# Ewald curvature in the reciprocal map of a rotated grating

## Geometry and map

A resist grating of pitch $d$ has its lines along $y$, its periodic direction along $x$ and its surface normal along $z$. These axes are fixed to the grating. The X-ray beam passes through it, and the grating is rotated about $y$ by an angle $\omega$ with $|\omega|<90^\circ$. The sign of $\omega$ is chosen so that the incident wavevector in the grating axes is

$$\mathbf k_{\rm in}=k(\sin\omega,\,0,\,\cos\omega),\qquad k=\frac{E}{\hbar c},$$

where $E$ is the photon energy. The scattering vector is $\mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$. Scattering is elastic, the lines are infinitely long, and the refractive index is set to one throughout.

Periodicity fixes $q_x=2\pi n/d$ for order $n$, and the infinite lines fix $q_y=0$. Elasticity then determines the third component. On the transmitted branch, where $k_{{\rm out},z}>0$,

$$q_z=\sqrt{k^2-(k\sin\omega+q_x)^2}-k\cos\omega .$$

To expand this, let $g(p)=\sqrt{k^2-p^2}$ and take its derivatives at $p=k\sin\omega$:

$$g'=-\tan\omega,\qquad g''=-\frac{1}{k\cos^3\omega},\qquad g'''=-\frac{3\sin\omega}{k^2\cos^5\omega}.$$

Taylor's theorem gives

$$q_z=-q_x\tan\omega-\frac{q_x^2}{2k\cos^3\omega}-\frac{q_x^3\sin\omega}{2k^2\cos^5\omega}+\dots$$

The first term is the straight map: it replaces the Ewald circle by its tangent at the incident direction. The departure from it is

$$\kappa\equiv q_z+q_x\tan\omega=-\frac{q_x^2}{2k\cos^3\omega}\left[1+\rho+\dots\right],\qquad \rho=\frac{q_x\sin\omega}{k\cos^2\omega}.$$

The sign of $\kappa$ does not depend on the truncation. Since $g''(p)=-k^2/(k^2-p^2)^{3/2}$ is negative for $|p|<k$, the arc lies below its tangent. Hence $\kappa<0$ for every $q_x\neq0$ on the transmitted branch, whatever the signs of $n$ and $\omega$.

## The question

A grating of pitch 100 nm is illuminated at 8.05 keV. Order $n=+5$ is recorded at $\omega=$ 40°. One condition is then changed, with the others restored to these starting values:

1. The photon energy is doubled to 16.1 keV.
2. The pitch is halved to 50 nm, with the order still $+5$.
3. The rotation is increased to 60°.
4. The rotation is reversed to −40°.

In which direction does $\kappa$ move in each case, and by what factor does it change?

## Prediction by reasoning

**Energy.** A larger $k$ means a larger Ewald circle, which bends less over the same $q_x$. The leading term varies as $1/k$, so $\kappa$ is halved and moves upward, toward zero. The straight term $-q_x\tan\omega$ contains no $k$ and stays where it was. The whole change in $q_z$ is therefore the change in $\kappa$, and it is positive.

**Pitch.** Halving $d$ doubles $q_x$ at fixed order. The straight term doubles, but the departure of an arc from its tangent grows with the square of the distance along the tangent. The leading factor is 4, and $\kappa$ moves downward. The pitch enters through $q_x$ alone, so order 5 of the finer grating has the same $\kappa$ as order 10 of the original one.

**Larger rotation.** The incident direction moves to a steeper part of the arc. The leading factor is the ratio of the values of $1/\cos^3\omega$, which exceeds one. Thus $\kappa$ moves downward.

**Reversed rotation.** The slope of the tangent changes sign, so the straight term does too. The curvature term contains $\cos^3\omega$, which is even in $\omega$, so the leading factor is $+1$. The departure remains negative. It adds to the magnitude of $q_z$ at the original angle, where the straight term is negative, and subtracts from it at the reversed angle, where the straight term is positive.

The next term refines these factors. At the starting point $\rho$ is positive. Keeping it in both numerator and denominator gives

$$
\begin{aligned}
\text{energy doubled:}&\quad \frac12\,\frac{1+\rho/2}{1+\rho}<\frac12,\\
\text{pitch halved:}&\quad 4\,\frac{1+2\rho}{1+\rho}>4,\\
\text{rotation raised to }\omega':&\quad \frac{\cos^3\omega}{\cos^3\omega'}\,\frac{1+\rho'}{1+\rho}>\frac{\cos^3\omega}{\cos^3\omega'},\\
\text{rotation reversed:}&\quad \frac{1-\rho}{1+\rho}<1.
\end{aligned}
$$

Here $\rho'$ is $\rho$ evaluated at $\omega'$. The third inequality follows because $\sin\omega/\cos^2\omega$ increases between the two angles.

## Calculation

At the starting point $k=$ 40.8 nm⁻¹ and $q_x=$ 0.314 nm⁻¹. The straight term is −0.264 nm⁻¹, and the square-root formula gives $\kappa=$ −0.00271 nm⁻¹. The leading term alone gives −0.00269 nm⁻¹, and $\rho=$ 0.00844.

The table compares the leading prediction with the ratio of departures calculated from the square root.

| Change | Leading factor | Factor from square root | New $\kappa$ (nm⁻¹) |
|---|---:|---:|---:|
| Energy doubled | 1/2 | 0.498 | −0.00135 |
| Pitch halved | 4 | 4.03 | −0.0110 |
| Rotation increased | 3.60 | 3.66 | −0.00994 |
| Rotation reversed | 1 | 0.983 | −0.00267 |

Each calculated factor lies on the side of the leading factor that $\rho$ predicts. The last row also separates the two parts of the map: adding $q_z$ at opposite rotations cancels the straight terms and leaves the sum of the two departures.

The departure stays negative and deepens toward large rotations of either sign, almost symmetrically; doubling the energy lifts the curve toward zero, while halving the pitch lowers it. The curves show $\kappa$ from the square-root formula against $\omega$ for order $+5$, starting from a pitch of 100 nm and an energy of 8.05 keV and changing one of these at a time. The vertical lines mark the starting rotation and its reverse.

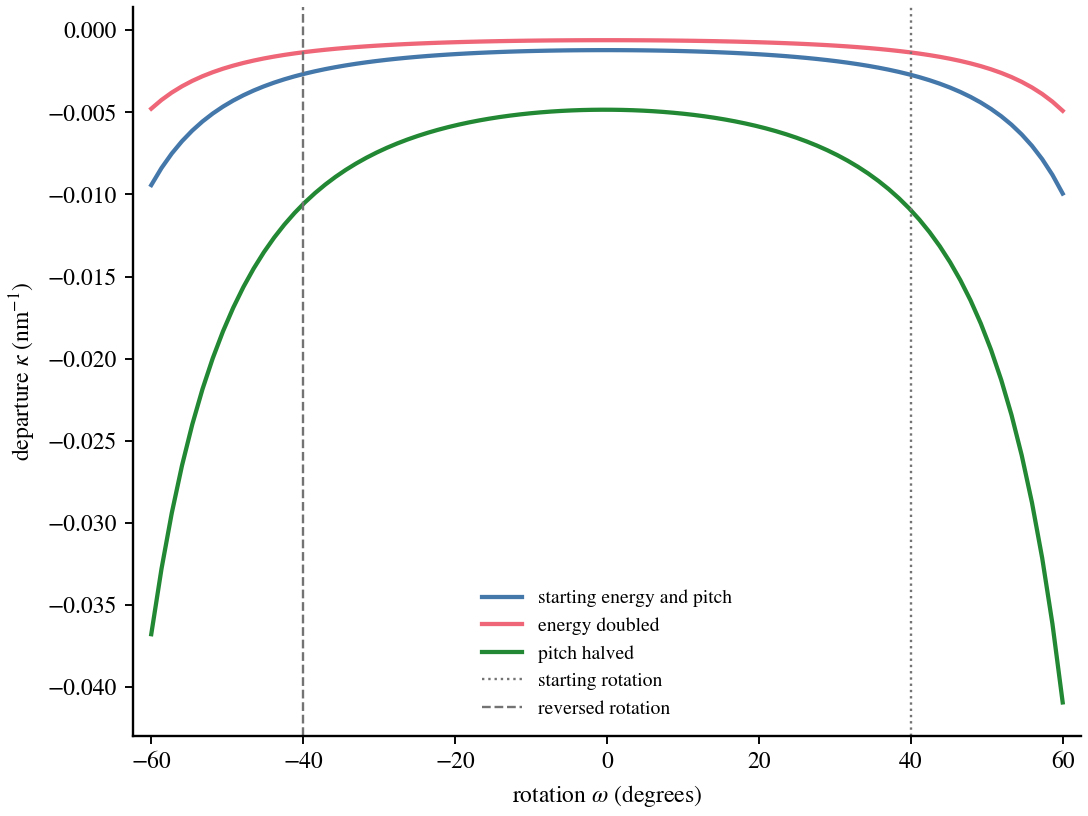

## Response of a height reading

The departure shifts the angle at which a form-factor zero appears. Take a model line of rectangular cross-section, with an assumed height $H=$ 50 nm and an assumed ratio of width to pitch of 0.5. In single scattering its amplitude is proportional to

$$\frac{\sin(q_xd/4)}{q_x/2}\,\frac{\sin(q_zH/2)}{q_z/2}.$$

For orders $\pm5$ the first sine has magnitude one, so the first zero in $q_z$ occurs at $|q_z|=Q=2\pi/H$.

**Prediction.** Consider positive rotations. For order $+5$ the straight term and $\kappa$ are both negative, so $q_z=-Q$ is reached at a smaller angle than the straight map predicts. For order $-5$ the straight term is positive and $\kappa$ opposes it, so $q_z=+Q$ is reached at a larger angle. Doubling the energy should bring the two angles together.

**Derivation.** Let $q_x$ now denote the positive value for order $+5$, and define

$$s=\sqrt{q_x^2+Q^2},\qquad \tan\omega_0=\frac{Q}{q_x}.$$

The angle $\omega_0$ is the straight-map position for both orders. The elastic condition $|\mathbf k_{\rm in}+\mathbf q|=k$ is equivalent to $2\mathbf k_{\rm in}\cdot\mathbf q+q^2=0$. For order $+5$ the vector is $\mathbf q=s(\cos\omega_0,0,-\sin\omega_0)$, and therefore

$$2ks\sin(\omega_+-\omega_0)+s^2=0 .$$

For order $-5$ the vector $\mathbf q$ is reversed, which changes the sign of the first term. The two zeros lie at

$$\omega_\pm=\omega_0\mp\arcsin\frac{s}{2k}.$$

In both cases $k_{{\rm out},z}$ is positive, because $Q<k\cos\omega_\pm$ for the values used here. The zeros therefore belong to the transmitted branch.

**Calculation.** The straight-map angle is 21.80°. At 8.05 keV the zeros lie at 21.56° for order $+5$ and 22.04° for order $-5$, a separation of 0.475°. At 16.1 keV the separation falls to 0.238°. The sine of half the separation is $s/(2k)$, so it is halved when the energy is doubled.

If the straight map is used to infer height from one order, the reading is $H_\pm=2\pi/(q_x\tan\omega_\pm)$. At 8.05 keV this gives 50.6 nm from order $+5$ and 49.4 nm from order $-5$. At the doubled energy the readings are 50.3 nm and 49.7 nm, both closer to the model height.

The mean angle does not respond to the energy change:

$$\frac{\omega_++\omega_-}{2}=\omega_0,\qquad H=\frac{2\pi}{q_x\tan\omega_0}.$$

Averaging the angles of the two opposite orders before applying the straight map thus recovers the height of this model line without a curvature error.